# Critical amplitude for Duffing bistability

A driven resonator with a cubic restoring force has a single steady vibration at weak drive and, within a frequency window, two stable ones at strong drive. The derivation below finds the drive, amplitude and detuning at which this bistability sets in, and the peak of the response curve at that drive.

## 1. Premises and conventions

One vibration mode has the displacement $x(t)$ and obeys

$$\ddot x+\frac{\omega_0}{Q}\dot x+\omega_0^2x+\alpha x^3=f\cos\omega t .$$

Here $\omega_0$ is the angular resonance frequency at small amplitude, $Q$ the quality factor, $\alpha\neq0$ the cubic coefficient, and $f>0$ the drive force amplitude divided by the modal mass. Amplitudes are peak values: a vibration $a\cos(\omega t+\varphi)$ has amplitude $a$. Define

$$\sigma=\omega-\omega_0,\qquad \gamma=\frac{\omega_0}{2Q},\qquad \kappa=\frac{3\alpha}{8\omega_0}.$$

The premises are:

1. $Q\gg1$.
2. The drive is near resonance, with $|\sigma|/\omega_0$ of order $1/Q$.
3. The nonlinearity and the drive are weak: $|\alpha|a^2/\omega_0^2$ and $f/(\omega_0^2a)$ are of order $1/Q$.

All results hold to leading order in $1/Q$.

## 2. The equation for the slow amplitude

Write the displacement and velocity in terms of one complex function $u(t)$:

$$x=\tfrac12\left(ue^{i\omega t}+u^*e^{-i\omega t}\right),\qquad
\dot x=\tfrac12\left(i\omega ue^{i\omega t}-i\omega u^*e^{-i\omega t}\right).$$

Two real quantities, $x$ and $\dot x$, fix the real and imaginary parts of $u$, so this is a change of variables. Differentiating the first expression must give the second, which requires

$$\dot ue^{i\omega t}+\dot u^*e^{-i\omega t}=0 .$$

Differentiating the second expression and using this condition gives

$$\ddot x=i\omega\dot ue^{i\omega t}-\omega^2x .$$

Insert this into the equation of motion:

$$i\omega\dot ue^{i\omega t}=(\omega^2-\omega_0^2)x-\frac{\omega_0}{Q}\dot x-\alpha x^3+f\cos\omega t .$$

By the premises, every term on the right is small, of order $1/Q$ relative to $\omega_0^2a$. Hence $u$ changes little during one period. The averaging theorem for a smooth, periodically forced system with a small parameter then permits the right side to be averaged over a period at fixed $u$.

Multiply by $e^{-i\omega t}$ and average. The four averages are

$$\langle xe^{-i\omega t}\rangle=\frac u2,\qquad
\langle\dot xe^{-i\omega t}\rangle=\frac{i\omega u}{2},$$

$$\langle x^3e^{-i\omega t}\rangle=\frac38|u|^2u,\qquad
\langle\cos\omega t\,e^{-i\omega t}\rangle=\frac12 .$$

The third follows from expanding $x^3=\frac18(ue^{i\omega t}+u^*e^{-i\omega t})^3$: the term proportional to $e^{i\omega t}$ is $\frac38u^2u^*e^{i\omega t}$, and the other terms average to zero after the multiplication.

Division by $i\omega$ gives

$$\dot u=-\gamma u-i\left(\frac{\omega^2-\omega_0^2}{2\omega}-\frac{3\alpha}{8\omega}|u|^2\right)u-\frac{if}{2\omega}.$$

Since $\omega^2-\omega_0^2=\sigma(\omega+\omega_0)$, the first term in the bracket equals $\sigma$ to leading order. In the other terms $\omega$ may be replaced by $\omega_0$ to the same order. Therefore

$$\dot u=-\gamma u-i\left(\sigma-\kappa|u|^2\right)u-\frac{if}{2\omega_0}.$$

## 3. Scaled variables

Measure time in units of $1/\gamma$ and set

$$\tau=\gamma t,\quad v=\sqrt{\frac{|\kappa|}{\gamma}}\,u,\quad
\Omega=\frac{\sigma}{\gamma},\quad
p=\frac{|\kappa|f^2}{4\omega_0^2\gamma^3}.$$

For $\alpha>0$ the slow equation becomes

$$\frac{dv}{d\tau}=-v-i\left(\Omega-|v|^2\right)v-i\sqrt p .$$

For $\alpha<0$ the sign in front of $|v|^2$ changes. Taking the complex conjugate of that equation and using $-v^*$ as the new variable restores the equation above with $\Omega$ replaced by $-\Omega$. It therefore suffices to treat $\alpha>0$ and to reverse the sign of the detuning for $\alpha<0$.

## 4. Steady states

A steady vibration has $dv/d\tau=0$, so

$$\left[1+i(\Omega-|v|^2)\right]v=-i\sqrt p .$$

Let $y=|v|^2=|\kappa|a^2/\gamma$. The squared modulus of both sides gives

$$P(y,\Omega)\equiv y\left[1+(\Omega-y)^2\right]=p .$$

Each positive root $y$ gives one steady state, because the preceding equation then fixes the phase of $v$. The task is to count the roots.

## 5. Where three steady states exist

At fixed $\Omega$, $P$ is a cubic in $y$ that starts at zero and grows without bound. Its slope is

$$\frac{\partial P}{\partial y}=3y^2-4\Omega y+\Omega^2+1 ,$$

with zeros at

$$y_\pm=\frac{2\Omega\pm\sqrt{\Omega^2-3}}{3}.$$

There are three cases.

- For $|\Omega|<\sqrt3$ the slope has no real zero and is positive. Each $p>0$ has one root.
- For $\Omega\le-\sqrt3$ both zeros are negative. The slope is positive for all $y>0$, and again there is one root.
- For $\Omega>\sqrt3$ both zeros are positive. $P$ has a local maximum at $y_-$ and a local minimum at $y_+$. Three distinct roots exist when $P(y_+,\Omega)<p<P(y_-,\Omega)$.

At the boundary $\Omega=\sqrt3$ the two zeros merge at $y=2/\sqrt3$. Expanding the cubic there gives

$$P(y,\sqrt3)=\left(y-\frac{2}{\sqrt3}\right)^3+\frac{8}{3\sqrt3}.$$

This increases strictly through a horizontal inflection. The critical values are therefore

$$\Omega_c=\sqrt3,\qquad y_c=\frac{2}{\sqrt3},\qquad p_c=\frac{8}{3\sqrt3}.$$

## 6. Why this is the lowest drive with bistability

It remains to show that no larger detuning gives three roots at a drive below $p_c$. Follow the two extreme values $P_\pm(\Omega)=P(y_\pm(\Omega),\Omega)$ as $\Omega$ increases from $\sqrt3$. Because $\partial P/\partial y=0$ at these points, the chain rule leaves

$$\frac{dP_\pm}{d\Omega}=\frac{\partial P}{\partial\Omega}\bigg|_{y_\pm}
=2y_\pm(\Omega-y_\pm),\qquad
\Omega-y_\pm=\frac{\Omega\mp\sqrt{\Omega^2-3}}{3}>0 .$$

Both extreme values therefore increase strictly from their common starting value $p_c$. They also grow without bound, since $P_\pm\ge y_\pm$ and $y_\pm>\Omega/3$. Two conclusions follow.

- **For $p\le p_c$:** at every $\Omega>\sqrt3$ the drive lies below the local minimum $P_+$, so there is one steady state. The earlier cases cover all other detunings.
- **For $p>p_c$:** there is one detuning $\Omega_1$ with $P_-(\Omega_1)=p$ and one detuning $\Omega_2$ with $P_+(\Omega_2)=p$. Since $P_+<P_-$, we have $\Omega_1<\Omega_2$. Three steady states exist for $\Omega_1<\Omega<\Omega_2$.

As $p$ falls to $p_c$, both ends of the window approach $\Omega_c$ and both fold points approach $y_c$. The window thus opens at the critical point.

The region with three steady states is a wedge that narrows to its tip at the critical point and lies entirely above the line $p=p_c$. Its edges are the extreme values $P_-$ (upper) and $P_+$ (lower), plotted against the scaled detuning $\Omega$ from the critical value upward. A horizontal line at a drive $p>p_c$ enters the wedge at $\Omega_1$ and leaves it at $\Omega_2$.

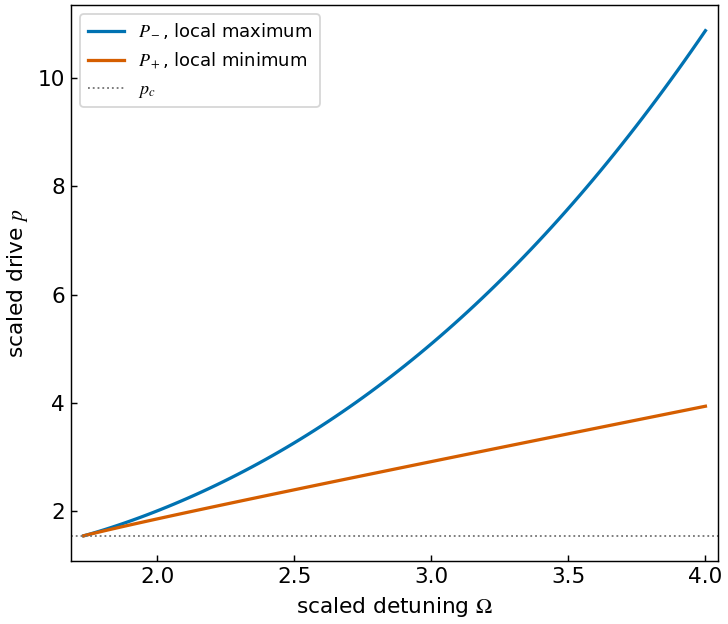

On the curve with $p=p_c$, implicit differentiation gives

$$\frac{dy}{d\Omega}=-\frac{\partial P/\partial\Omega}{\partial P/\partial y}.$$

At the critical point the numerator $\partial P/\partial\Omega$ equals $4/3$ and the denominator vanishes. The response curve has a vertical tangent there.

## 7. Stability and hysteresis

Hysteresis requires two stable states, so the stability of the roots must be found. With $v=X+iY$ and $r=X^2+Y^2$, the slow equation reads

$$\frac{dX}{d\tau}=-X+(\Omega-r)Y,\qquad
\frac{dY}{d\tau}=-Y-(\Omega-r)X-\sqrt p .$$

The matrix of first derivatives is

$$J=\begin{pmatrix}-1-2XY&\Omega-r-2Y^2\\-(\Omega-r)+2X^2&-1+2XY\end{pmatrix}.$$

Its trace is $-2$. Multiplying out its determinant at a steady state, where $r=y$, gives

$$\det J=1+(\Omega-y)^2-2y(\Omega-y)=\frac{\partial P}{\partial y}.$$

Small deviations grow or decay with the rates

$$\lambda=-1\pm\sqrt{1-\frac{\partial P}{\partial y}} .$$

If the slope $\partial P/\partial y$ is positive, both rates have negative real parts and the state is stable. If the slope is negative, one rate is positive and the state is unstable. Of three distinct roots, the outer two are therefore stable and the middle one is unstable. By the averaging theorem, the corresponding periodic vibrations of the original equation have the same stability for sufficiently large $Q$.

Now hold $p>p_c$ fixed and sweep $\Omega$ so slowly that the resonator follows a stable state while it exists.

- **Upward sweep:** below $\Omega_1$ there is one state. At $\Omega_1$ it lies on the upper branch, because the two lower roots are just appearing there as a merged pair. The resonator follows this branch to $\Omega_2$, where the upper and middle roots merge and vanish. It must then move to the lower branch.
- **Downward sweep:** the resonator follows the lower branch to $\Omega_1$, where the lower and middle roots merge and vanish. It must then move to the upper branch.

The slow equation does reach the remaining state after each jump. From it,

$$\frac{d|v|^2}{d\tau}\le-2|v|^2+2\sqrt p\,|v| ,$$

so trajectories stay bounded. The flow has the constant divergence $-2$, which excludes closed orbits and closed loops of connecting orbits. The Poincaré–Bendixson theorem then leaves convergence to a steady state, and just outside the window there is one. The jumps occur at different detunings in the two directions, which is hysteresis.

## 8. The result in physical quantities

The scaled variables are related to the original ones by

$$y=\frac{3Q|\alpha|a^2}{4\omega_0^2},\qquad
p=\frac{3Q^3|\alpha|f^2}{4\omega_0^6},\qquad
\sigma=\frac{\omega_0}{2Q}\Omega .$$

Setting $y=y_c$ gives the critical amplitude:

$$\boxed{a_c^2=\frac{8\,\omega_0^2}{3\sqrt3\,Q\,|\alpha|}}$$

The detuning of the critical point is

$$\boxed{\sigma_c=\operatorname{sgn}(\alpha)\,\frac{\sqrt3\,\omega_0}{2Q}}$$

and the drive that reaches it is

$$f_c^2=\frac{32\,\omega_0^6}{9\sqrt3\,Q^3|\alpha|},\qquad
f_c=\frac{2}{\sqrt3}\frac{\omega_0^2a_c}{Q}.$$

The critical amplitude is not the peak amplitude of the same curve. For $\alpha>0$, the equation $y[1+(\Omega-y)^2]=p_c$ implies $y\le p_c$, with equality when $\Omega=y=p_c$. The peak therefore has $y_{\rm peak}=p_c=\frac43y_c$, so

$$\boxed{a_{\rm peak}^2=\frac43a_c^2}$$

Its detuning is $\Omega_{\rm peak}=8/(3\sqrt3)=\frac89\Omega_c$. The mirror rule of Section 3 gives the same amplitude and ratio for $\alpha<0$. In magnitude of detuning, the vertical tangent thus lies beyond the peak, on the falling side of the curve.

## 9. Illustration: a silicon nitride membrane model

Consider a model of a silicon nitride membrane on a chip, with $x$ the displacement of its centre and $Q$ = 10⁶. The model has an assumed resonance frequency $\omega_0/2\pi$ = 1 MHz, an assumed cubic coefficient $\alpha$ = 4 × 10²² $\mathrm{m^{-2}\,s^{-2}}$ and an assumed modal mass $m$ = 2 × 10⁻¹¹ kg. The force amplitude on the mode is $mf$.

The formulas of Section 8 give:

| Quantity at the onset of bistability | Value for the model |
|---|---|
| Critical amplitude $a_c$ | 39.0 nm |
| Peak amplitude $a_{\rm peak}$ of the same curve | 45.0 nm |
| Critical detuning $\sigma_c/2\pi$ | 0.866 Hz |
| Detuning of the peak | 0.770 Hz |
| Drive force amplitude $mf_c$ | 3.55 × 10⁻¹¹ N |

The amplitude relaxation time $1/\gamma=2Q/\omega_0$ is 0.318 s.

Now double the force amplitude. Since $p$ is proportional to $f^2$, the drive becomes $p=4p_c$. Solving $P_-(\Omega_1)=p$ and $P_+(\Omega_2)=p$ gives $\Omega_1$ = 3.23 and $\Omega_2$ = 6.20. Multiplication by $\gamma/2\pi$ converts these to jump detunings:

- In a downward sweep the amplitude jumps up at 1.62 Hz above $\omega_0/2\pi$.
- In an upward sweep it jumps down at 3.10 Hz above $\omega_0/2\pi$.

The hysteresis window of the model at twice the critical force is therefore 1.48 Hz wide.